# How exchange loops enter a bond correlation

In a valence-bond calculation, spins 1/2 are paired into singlets, and a state is a sum over pairings. An expectation value then becomes an average over overlaid pairs of pairings, one from the ket and one from the bra. Their bonds form closed loops, and the loops determine what each overlay contributes to $\langle(\mathbf S_i\cdot\mathbf S_j)(\mathbf S_k\cdot\mathbf S_l)\rangle$.

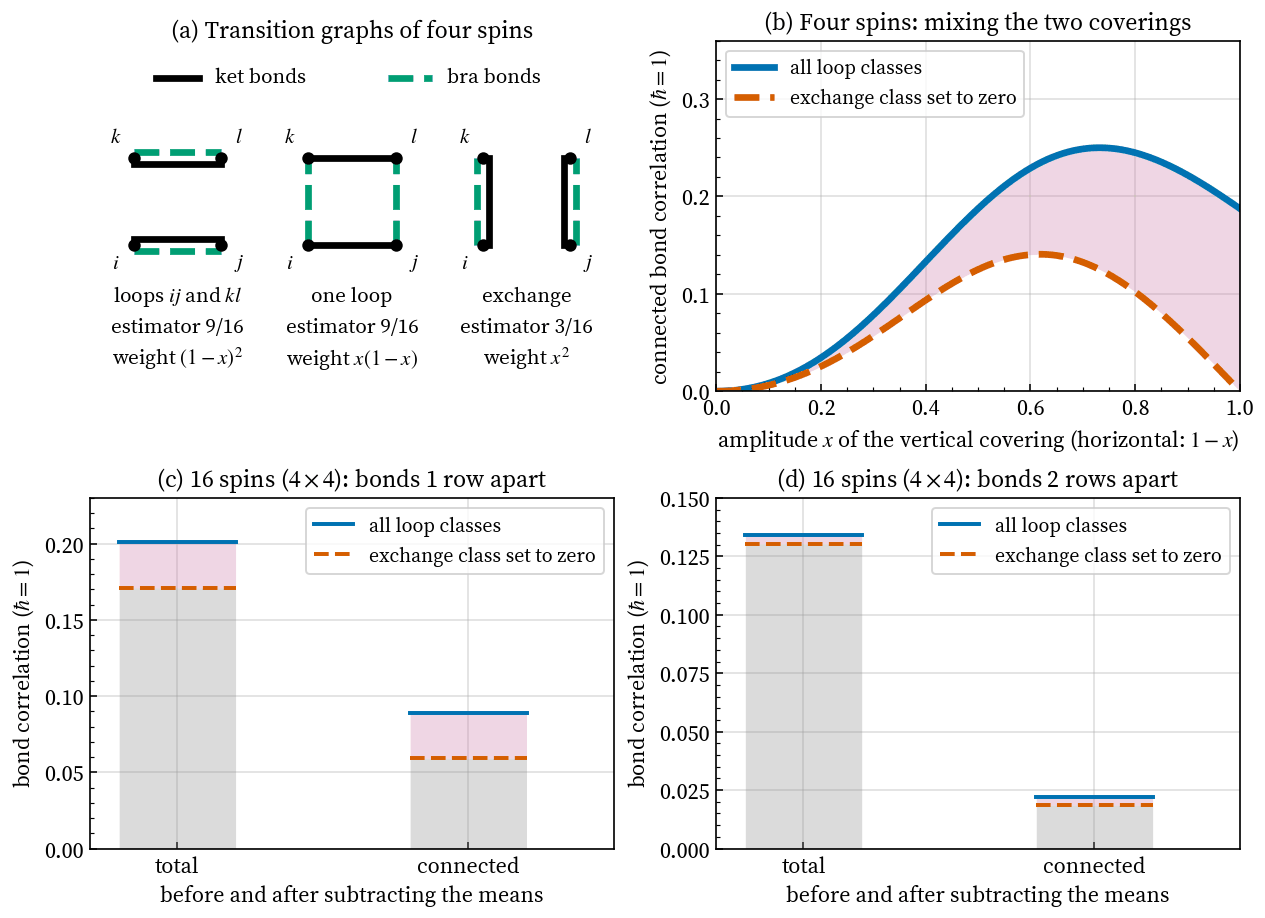

**The contributions.** In the first two graphs of (a), the black ket bonds are singlets on $ij$ and $kl$. Each scalar product therefore gives $-3/4$, and their product is $9/16$. In the third graph, $i$ is paired with $k$ and $j$ with $l$. Either scalar product alone averages to zero, but together they leave three matching spin components, each worth $(-1/4)(-1/4)$. That makes $3/16$.

**The weights.** The two coverings have overlap $1/2$ and the cross term occurs twice, which gives the middle weight $x(1-x)$. Dividing by the sum of the weights and subtracting the product of the bond means gives the blue curve in (b). For the dashed curve, the exchange estimator is set to zero, while its weight stays in the normalization.

**A check on the blue curve.** The four spins form a total singlet, so the pairs $ij$ and $kl$ must have equal pair spin. Hence $\mathbf S_i\cdot\mathbf S_j$ and $\mathbf S_k\cdot\mathbf S_l$ act identically on the state, and their connected correlation is the variance of one quantity. That quantity has only two values, $-3/4$ for a singlet and $+1/4$ for a triplet. With singlet probability $p$, the variance is

$$p(1-p).$$

This is largest at $p=1/2$. Compare that ceiling with the top of the blue curve, then drop to the axis: there the mixture makes singlet and triplet on $ij$ equally likely.

At the right edge, the mean of $\mathbf S_i\cdot\mathbf S_j$ is zero, so $p=1/4$ and the variance is $3/16$. The dashed curve ends at a variance of zero, which would require a definite value of $\mathbf S_i\cdot\mathbf S_j$. Zero is not one of the two allowed values, so the truncated estimator describes no possible state here.

**More spins.** Panels (c) and (d) use the equal-amplitude sum of all nearest-neighbour coverings of a periodic $4\times4$ lattice, a model wave function summed without sampling. Within each panel, the pink strip is equally high in both columns. Exchange graphs contribute nothing to the single-bond means, so subtracting those means shrinks only the grey part. In (c), the strip is about 0.03 high: roughly 15% of the total, but a third of the connected correlation.

In (d), the strip is a sliver of the total, yet about a sixth of the connected value. Most of this exchange weight comes from loops that wrap around the small lattice, so the drop from (c) to (d) gives no decay law for larger ones.